Problem: coupler split and photon overlap from count data

A lossless directional coupler of two silicon strip waveguides is operated at 1550 nm. T is the fraction of the power that stays in its waveguide, and R = 1 − T is the fraction that crosses to the other one. Waveguide 1 leads to detector 1 and waveguide 2 to detector 2. The detection efficiencies η₁ and η₂, which include the losses behind the coupler, are unknown.

The following counts were made for this exercise. Background counts are taken to be zero.

Run A, single photons into input 1:
detector 1: N₁₁ = 220640
detector 2: N₂₁ = 143720

Run B, single photons into input 2:
detector 1: N₁₂ = 161850
detector 2: N₂₂ = 158090

Run C, one photon into each input, with equal numbers of trials at both delays:
coincidences at a delay where the wave packets do not overlap: C∞ = 20140
coincidences at zero delay: C₀ = 1410

(a) Find R and T.
(b) Find the overlap M = |⟨φ|χ⟩|² of the two photons at zero delay, where φ and χ are their normalised spectral amplitudes.
(c) Derive the standard errors of R and M and their correlation.
(d) Decide whether the coupler or the photons take more from the dip visibility.

Premises: each photon is in a pure state, and both have the same polarisation and waveguide mode. R, T, η₁ and η₂ are constant over the photon spectra. All counts are independent and Poisson distributed.

Solution

(a) Split of the coupler

Let A and B be the numbers of photons that reach the coupler in runs A and B. The expected counts are

N₁₁ = A η₁ T, N₂₁ = A η₂ R,
N₁₂ = B η₁ R, N₂₂ = B η₂ T.

In the following ratio A, B, η₁ and η₂ cancel:

N₁₁ N₂₂ / (N₁₂ N₂₁) = T²/R².

With ρ = T/R, which is positive,

ρ = √[N₁₁ N₂₂ / (N₁₂ N₂₁)] = 1.2246.

Since R + T = 1,

R = 1/(1 + ρ) = 0.4495,
T = ρ/(1 + ρ) = 0.5505.

Rounded to whole percent, the split R:T is 45:55.

(b) Overlap of the photons

Let a₁†, a₂† create photons at the inputs and b₁†, b₂† at the outputs. With a suitable choice of reference phases the coupler acts as

a₁† → √T b₁† + i√R b₂†,
a₂† → i√R b₁† + √T b₂†.

The input state is ∫∫ φ(ω) χ(ω′) a₁†(ω) a₂†(ω′) |0⟩ dω dω′. A coincidence needs one photon in each output. Two paths lead there: both photons stay, with factor T, or both cross, with factor (i√R)² = −R. After the integration variables of the second term are exchanged, the amplitude for frequency ω in output 1 and ω′ in output 2 is

f(ω, ω′) = T φ(ω) χ(ω′) − R χ(ω) φ(ω′).

The coincidence probability before detection is the integral of |f|². The squared terms give T² and R², and each of the two cross terms gives −RT |⟨φ|χ⟩|². Hence

P = T² + R² − 2RTM.

For identical photons M = 1 and P = (T − R)². At the large delay M = 0 and P = T² + R².

Each coincidence rate carries the same factor η₁η₂ and the same probability that both photons reach the coupler. These factors cancel in the visibility

V = 1 − C₀/C∞ = M · Vc, where Vc = 2RT/(R² + T²).

Vc is the visibility that this coupler gives with identical photons. The data and the split from (a) yield

V = 0.9300,
Vc = 0.9798,
M = V/Vc = 0.9491.

Run C alone cannot separate the two parameters, because it supplies one number, the product M · Vc. If M = 1 were imposed, the dip would return a smaller power fraction of 0.405 in place of the 0.450 found from the single-photon runs. It would also leave open which of R and T is the smaller, since Vc is unchanged when they are exchanged.

The curve for identical photons meets the measured visibility at two power fractions, R = 0.405 and R = 0.595, and lies above it at the split found from runs A and B. At that split the curve for M = 0.949 passes through the measured value. Plotted is V = M · Vc against R, with M held fixed along each curve.

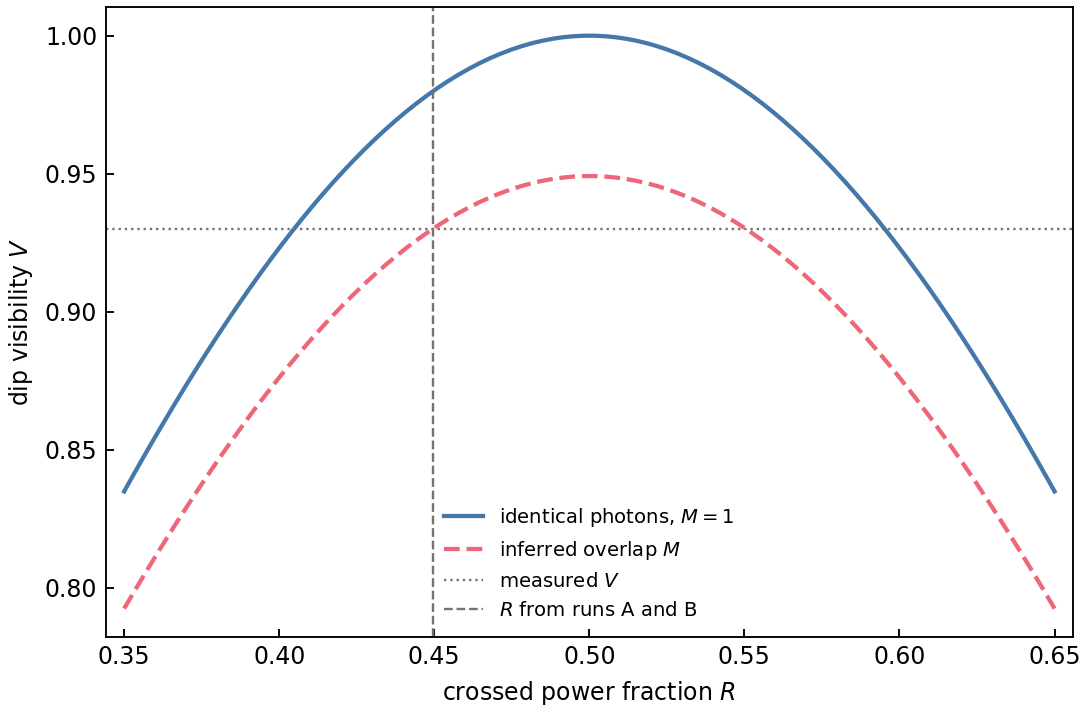

(c) Errors

The logarithm L = ln ρ simplifies the propagation. Dividing numerator and denominator of Vc by RT gives

Vc = 2/(ρ + 1/ρ) = 1/cosh L,

so that M = V cosh L.

A Poisson count N has variance N, estimated by the count itself, and therefore the relative variance 1/N. To first order in the errors,

s(L) = ½ √(1/N₁₁ + 1/N₂₂ + 1/N₁₂ + 1/N₂₁) = 0.00245,
s(V) = (C₀/C∞) √(1/C₀ + 1/C∞) = 0.00193.

For the split, R = 1/(1 + e^L) gives dR/dL = −e^L/(1 + e^L)² = −RT. Hence

s(R) = RT s(L) = 0.0006.

The error of T has the same size and the opposite sign.

For the overlap,

dM = cosh L dV + V sinh L dL.

V comes from run C and L from runs A and B, so their errors are independent:

s(M)² = [cosh L s(V)]² + [V sinh L s(L)]².

The two contributions to s(M) are

from the dip: cosh L s(V) = 0.00197,
from the split: V sinh L s(L) = 4.65 × 10⁻⁴.

Their root sum of squares is s(M) = 0.0020. The dip contribution is the larger one. At a balanced coupler L = 0, so sinh L = 0 and the error of the split drops out of M to first order.

R and M share the error of L. Their covariance is the product of the two derivatives with respect to L, times s(L)²:

cov(R, M) = −RT V sinh L s(L)².

Division by s(R) s(M) gives the correlation coefficient

r = −V sinh L s(L)/s(M) = −0.23.

Its sign is negative because T > R here: an overestimate of ρ lowers R and raises M.

(d) Origin of the missing visibility

Since V = M · Vc, the missing visibility splits into two parts:

1 − V = (1 − Vc) + Vc(1 − M).

The first part is the loss that the coupler causes with identical photons:

1 − Vc = (T − R)²/(T² + R²) = 0.0202.

The second is the further loss due to the imperfect overlap:

Vc(1 − M) = 0.0498.

The photons take more from the visibility than the coupler does. The inferred M lies 25 standard errors below 1, so counting noise of this size does not account for the deficit.

Answers

R = 0.4495 ± 0.0006
T = 0.5505 ± 0.0006
M = 0.9491 ± 0.0020
Correlation of R and M: −0.23
Larger part of the missing visibility: imperfect photon overlap